# First-moment identity for nonlinear diffusion from a constant surface concentration

## Statement

Let $C(x,t)$ be a dopant concentration in the half-space $x\ge 0$, with $x$ the depth below the surface. It obeys

$$
\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(D(C)\,\frac{\partial C}{\partial x}\right),\qquad C(0,t)=C_s,
$$

and the half-space is empty at $t=0$. Define the first moment and the flux potential by

$$
M(t)=\int_0^\infty x\,C(x,t)\,dx,\qquad \Phi(C)=\int_0^{C}D(c)\,dc .
$$

Under the premises listed below,

$$
\boxed{M(t)=t\,\Phi(C_s)=t\int_0^{C_s}D(c)\,dc}
$$

For boron in silicon, take a diffusivity with a constant and a linear term,

$$
D(C)=D_0+D_1\frac{C}{C_r},
$$

where $C_r$ is a fixed reference concentration and $D_0>0$, $D_1\ge 0$. Then

$$
M(t)=t\left(D_0C_s+\frac{D_1C_s^2}{2C_r}\right).
$$

The right-hand side contains the surface concentration, the time and the diffusivity law. It can therefore be computed without the profile and compared with the moment of a simulated profile.

Two corollaries for solvers are proved further on:

1. On a domain cut off at depth $L$ with zero flux there, the moment is $t\,\Phi(C_s)$ minus the time integral of $\Phi(C(L,t))$.
2. For the constant-plus-linear law, an explicit finite-volume scheme on a uniform grid satisfies the identity at every grid spacing if the diffusivity at each cell face is the arithmetic mean of the two nodal values.

## Premises

1. $D$ is positive and continuously differentiable on $[0,C_s]$, and depends on position and time through $C$ alone. All the boron counted in $C$ is mobile.
2. For $t>0$ the solution satisfies $0\le C\le C_s$. The derivatives $C_t$, $C_x$ and $C_{xx}$ exist and are continuous for $x\ge 0$, $t>0$.
3. $M(t)$ is finite for $t>0$. On every time interval $[t_0,t_1]$ with $t_0>0$, both $C(L,\tau)$ and $L\,C_x(L,\tau)$ tend to zero as $L\to\infty$, uniformly in $\tau$.
4. The half-space is initially empty in the sense that $M(t)\to 0$ as $t\to 0^+$.

Premise 4 is phrased as a limit because the surface value jumps from 0 to $C_s$ at $t=0$. The proof uses positive times first and takes the limit at the end.

## Proof

**Step 1: write the equation with the flux potential.** Since $\Phi'(C)=D(C)$, the chain rule gives $\partial_x\Phi(C)=D(C)\,C_x$. The diffusion equation becomes

$$
C_t=\partial_x^2\,\Phi(C).
$$

**Step 2: differentiate a truncated moment.** For fixed $L$ let

$$
M_L(t)=\int_0^L x\,C(x,t)\,dx .
$$

By premise 2, $C_t$ is continuous on the closed rectangle $0\le x\le L$, $t_0\le\tau\le t$. The derivative may therefore be taken under the integral, and

$$
\frac{dM_L}{d\tau}=\int_0^L x\,\partial_x^2\Phi(C)\,dx .
$$

**Step 3: integrate by parts.** The factor $x$ has derivative 1, so

$$
\frac{dM_L}{d\tau}=\Big[x\,\partial_x\Phi(C)\Big]_0^L-\int_0^L\partial_x\Phi(C)\,dx .
$$

At $x=0$ the bracket vanishes because $C_x(0,\tau)$ is finite for $\tau>0$. The remaining integral is the difference of the end values of $\Phi$. Hence

$$
\frac{dM_L}{d\tau}=L\,D(C)\,C_x\Big|_{x=L}-\Phi\big(C(L,\tau)\big)+\Phi(C_s).
$$

**Step 4: integrate over time and let $L$ grow.** Integration from $t_0$ to $t$ gives

$$
M_L(t)-M_L(t_0)=(t-t_0)\,\Phi(C_s)+\int_{t_0}^{t}\Big[L\,D(C)\,C_x-\Phi(C)\Big]_{x=L}d\tau .
$$

$D$ is continuous on a closed interval and so is bounded. By premise 3 the integrand on the right then tends to zero uniformly as $L\to\infty$. On the left, $M_L$ tends to $M$ because $M$ is finite. Thus

$$
M(t)-M(t_0)=(t-t_0)\,\Phi(C_s).
$$

**Step 5: let $t_0\to 0^+$.** Premise 4 removes $M(t_0)$, and $M(t)=t\,\Phi(C_s)$ follows.

**Step 6: insert the diffusivity law.** For the constant-plus-linear law,

$$
\Phi(C_s)=\int_0^{C_s}\left(D_0+D_1\frac{c}{C_r}\right)dc=D_0C_s+\frac{D_1C_s^2}{2C_r}.
$$

The factor $\tfrac12$ in the second term comes from averaging the linear term over concentrations from 0 to $C_s$. $\blacksquare$

## Corollary 1: a domain of finite depth

Let the simulated domain end at $x=L$ with $C_x(L,t)=0$, and let its solution have the smoothness of premise 2 on $0\le x\le L$, with $M_L(t)\to 0$ as $t\to0^+$. Steps 1 to 3 apply unchanged, and the flux term at $L$ is zero. Integration over time gives

$$
M_L(t)=t\,\Phi(C_s)-\int_0^t\Phi\big(C(L,\tau)\big)\,d\tau .
$$

Since $D>0$, the potential $\Phi$ is positive wherever $C$ is positive. Dopant that reaches the lower end therefore makes the moment smaller than $t\,\Phi(C_s)$, by an amount that can be accumulated from the end value during the run.

## Corollary 2: the identity on a grid

Let the nodes be $x_i=ih$ with $i=0,1,2,\dots$, and let $C_0=C_s$. All other nodes start at zero. With time step $\Delta t$ and face diffusivities $D_{i+1/2}$, an explicit step for $i\ge1$ is

$$
C_i^{\,n+1}=C_i^{\,n}+\frac{\Delta t}{h^2}\left(G_{i+1/2}-G_{i-1/2}\right),\qquad
G_{i+1/2}=D_{i+1/2}\left(C_{i+1}^{\,n}-C_i^{\,n}\right).
$$

Each step carries dopant at most one node further, so after $n$ steps all nodes with $i>n$ are still zero and the sums below are finite. Define the discrete moment

$$
M_h^{\,n}=h\sum_{i\ge1}x_i\,C_i^{\,n}=h^2\sum_{i\ge1}i\,C_i^{\,n}.
$$

Its change in one step is

$$
M_h^{\,n+1}-M_h^{\,n}=\Delta t\sum_{i\ge1}i\left(G_{i+1/2}-G_{i-1/2}\right).
$$

Shifting the index in the second part turns $\sum_{i\ge1} i\,G_{i-1/2}$ into $\sum_{i\ge0}(i+1)\,G_{i+1/2}$. The terms proportional to $i$ cancel, and

$$
M_h^{\,n+1}-M_h^{\,n}=-\Delta t\sum_{i\ge0}G_{i+1/2}
=\Delta t\sum_{i\ge0}D_{i+1/2}\left(C_i^{\,n}-C_{i+1}^{\,n}\right).
$$

This sum is the discrete counterpart of $\int_0^{C_s}D\,dc$.

**Arithmetic mean.** Let $D_{i+1/2}=\tfrac12\,[D(C_i)+D(C_{i+1})]$. For the constant-plus-linear law,

$$
\tfrac12\,[D(C_i)+D(C_{i+1})]\,(C_i-C_{i+1})
=D_0(C_i-C_{i+1})+\frac{D_1}{2C_r}\left(C_i^2-C_{i+1}^2\right)
=\Phi(C_i)-\Phi(C_{i+1}).
$$

The sum telescopes to $\Phi(C_s)$. Starting from $M_h^{\,0}=0$,

$$
M_h^{\,n}=n\,\Delta t\,\Phi(C_s).
$$

The spacing $h$ has dropped out. With this scheme, the moment at a given time depends on $D_0$, $D_1$, $C_r$ and $C_s$ through the single number $\Phi(C_s)$. Agreement of the moment therefore does not distinguish between constant-plus-linear laws and surface values that give the same $\Phi(C_s)$, and it carries no information on whether the grid resolves the profile.

**Harmonic mean.** Let $D_{i+1/2}=2D_aD_b/(D_a+D_b)$ with $D_a=D(C_i)$ and $D_b=D(C_{i+1})$. Then

$$
\frac{D_a+D_b}{2}-\frac{2D_aD_b}{D_a+D_b}=\frac{(D_a-D_b)^2}{2(D_a+D_b)} .
$$

For a non-negative discrete profile that does not increase with depth, and for $D_1>0$, each face contributes at most its arithmetic-mean value. At least one face contributes less, because the profile falls from $C_s$ to zero. The moment then grows more slowly than $t\,\Phi(C_s)$, and the identity exposes the difference.

## Check on an explicit profile

The identity can be compared with a profile computed separately, to first order in the linear term. Define

$$
\beta=\frac{D_1C_s}{D_0C_r},\qquad \eta=\frac{x}{\sqrt{D_0t}},\qquad C=C_s\,u(\eta).
$$

Primes on functions of $\eta$ denote $d/d\eta$. Then $C_t=-C_s\,\eta u'/(2t)$, while the right-hand side of the diffusion equation is $(C_s/t)\,[(1+\beta u)u']'$. Hence

$$
[(1+\beta u)u']'+\frac{\eta}{2}u'=0,\qquad u(0)=1,\quad u(\infty)=0 .
$$

The moment of this form is $M=C_sD_0t\int_0^\infty\eta u\,d\eta$. When the integral is finite, $M$ vanishes as $t\to0^+$, as premise 4 demands. The identity becomes

$$
\int_0^\infty\eta\,u\,d\eta=1+\frac{\beta}{2}.
$$

Assume that $u=u_0+\beta u_1+\dots$ may be inserted term by term.

**Order zero.** The equation $u_0''+\tfrac{\eta}{2}u_0'=0$ gives

$$
u_0=\operatorname{erfc}\frac{\eta}{2},\qquad u_0'=-g,\qquad g=\frac{e^{-\eta^2/4}}{\sqrt\pi},\qquad g'=-\frac{\eta}{2}g .
$$

Integration by parts yields $\int_0^\infty\eta u_0\,d\eta=\tfrac12\int_0^\infty\eta^2g\,d\eta$. Because $\eta g=-2g'$, a further integration by parts gives $\int_0^\infty\eta^2g\,d\eta=2\int_0^\infty g\,d\eta$. Since $g=-u_0'$, the last integral is $u_0(0)=1$, and the moment is 1, as required.

**Order one.** With $w=u_1'$ the equation is

$$
w'+\frac{\eta}{2}w=-(u_0u_0')'=-g^2-\frac{\eta}{2}u_0g .
$$

Write $w=g\,q$. Since $g'=-\eta g/2$, this reduces to $q'=-g-\tfrac{\eta}{2}u_0$. Direct differentiation confirms the integral

$$
q=\kappa+\left(\frac32-\frac{\eta^2}{4}\right)u_0+\frac{\eta g}{2}.
$$

The constant $\kappa$ follows from $u_1(0)=u_1(\infty)=0$, that is, $\int_0^\infty w\,d\eta=0$. Let $I_n=\int_0^\infty\eta^n g\,u_0\,d\eta$. Then $I_0=\tfrac12$, because $g=-u_0'$. For $n\ge2$, replacing $\eta g$ by $-2g'$ and integrating by parts gives

$$
I_n=2(n-1)I_{n-2}-2\int_0^\infty\eta^{n-1}g^2\,d\eta .
$$

With $\int_0^\infty\eta g^2d\eta=1/\pi$ and $\int_0^\infty\eta^3g^2d\eta=2/\pi$,

$$
I_2=1-\frac2\pi,\qquad I_4=6-\frac{16}{\pi}.
$$

The condition on $w$ reads

$$
\kappa+\frac32I_0-\frac14I_2+\frac1{2\pi}=0\quad\Rightarrow\quad \kappa=-\frac12-\frac1\pi .
$$

The first-order moment follows after one integration by parts:

$$
\int_0^\infty\eta u_1\,d\eta=-\frac12\int_0^\infty\eta^2w\,d\eta
=-\frac12\left(2\kappa+\frac32I_2-\frac14I_4+\frac1\pi\right)=\frac12 .
$$

In the last bracket the terms in $1/\pi$ cancel and the rest is $-1$. The profile thus reproduces the coefficient $\tfrac12$ of $\beta$ in the identity.

## Numerical illustration: boron in silicon

Consider a model of boron diffusing into silicon. Its assumed parameters are $D_0=$ 10⁻¹⁴ cm²/s, $D_1=$ 10⁻¹⁴ cm²/s and $C_r=$ 10¹⁹ cm$^{-3}$. The surface is held at $C_s=$ 5 × 10¹⁹ cm$^{-3}$ for 1800 s. The results are those of the model.

**Target from the identity.** The two parts of the moment are

- constant term: $D_0C_st=$ 9.00 × 10⁸ cm$^{-1}$;
- linear term: $D_1C_s^2t/(2C_r)=$ 2.25 × 10⁹ cm$^{-1}$.

Their sum is $M=$ 3.15 × 10⁹ cm$^{-1}$.

Step 6 of the proof, which inserts the diffusivity law, is plotted here as the moment and its two terms against the surface concentration $C_s$, with $D_0=$ 10⁻¹⁴ cm²/s, $D_1=$ 10⁻¹⁴ cm²/s, $C_r=$ 10¹⁹ cm$^{-3}$ and $t=$ 1800 s held fixed. The two terms are equal at $C_s=2D_0C_r/D_1=$ 2.00 × 10¹⁹ cm$^{-3}$. Below this value the constant term is the larger part of the moment, and above it the linear term is.

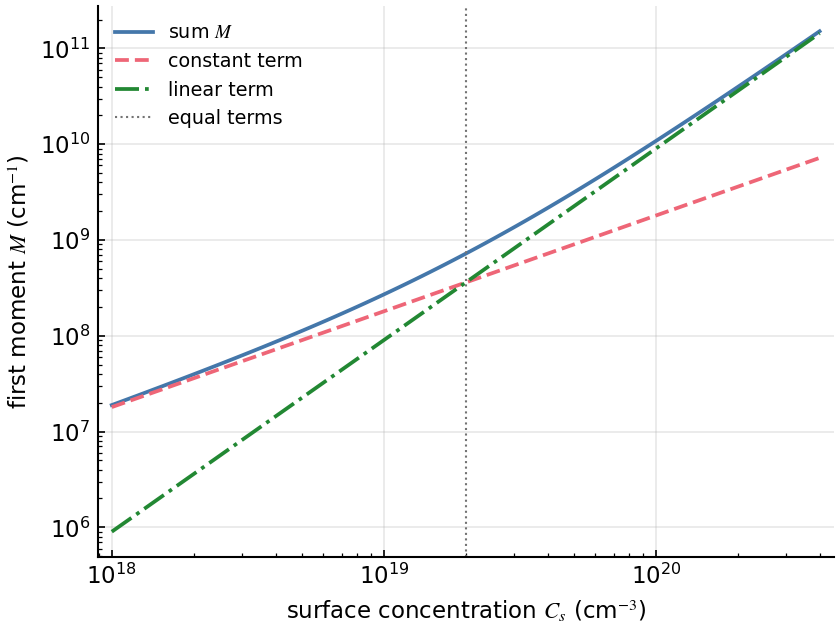

**Comparison with a solver.** Take the explicit scheme with arithmetic-mean face diffusivities, a spacing $h=$ 100 nm and three steps of $\Delta t=$ 600 s. In terms of $u_i=C_i/C_s$ and $\varphi(u)=u+\beta u^2/2$, one step is

$$
u_i^{\,n+1}=u_i^{\,n}+r\left[\varphi(u_{i+1}^{\,n})-2\varphi(u_i^{\,n})+\varphi(u_{i-1}^{\,n})\right],\qquad r=\frac{D_0\Delta t}{h^2}.
$$

Here $\beta=$ 5 and $r=$ 0.0600. The scaled moment $S=\sum_i i\,u_i$ should equal $n\,r\,(1+\beta/2)$ after $n$ steps.

| Step $n$ | $u_1$ | $u_2$ | $u_3$ | $S$ from the nodes | $n\,r\,(1+\beta/2)$ |
|---|---|---|---|---|---|
| 1 | 0.210 | 0 | 0 | 0.210 | 0.210 |
| 2 | 0.382 | 0.0192 | 0 | 0.420 | 0.420 |
| 3 | 0.503 | 0.0615 | 0.00121 | 0.630 | 0.630 |

Restoring units, $M_h=h^2C_sS=$ 3.15 × 10⁹ cm$^{-1}$ after the third step, which equals the target.

**Detection of a different face rule.** In the first step dopant crosses one face, between $u_0=1$ and $u_1=0$. The harmonic mean there is $2D_0(1+\beta)/(2+\beta)$, whereas the arithmetic mean is $D_0(1+\beta/2)$. The first-step moment with the harmonic mean is therefore the fraction

$$
\frac{4(1+\beta)}{(2+\beta)^2}
$$

of its target, here 0.490. The moment check reveals this discrepancy after one time step, without a reference profile.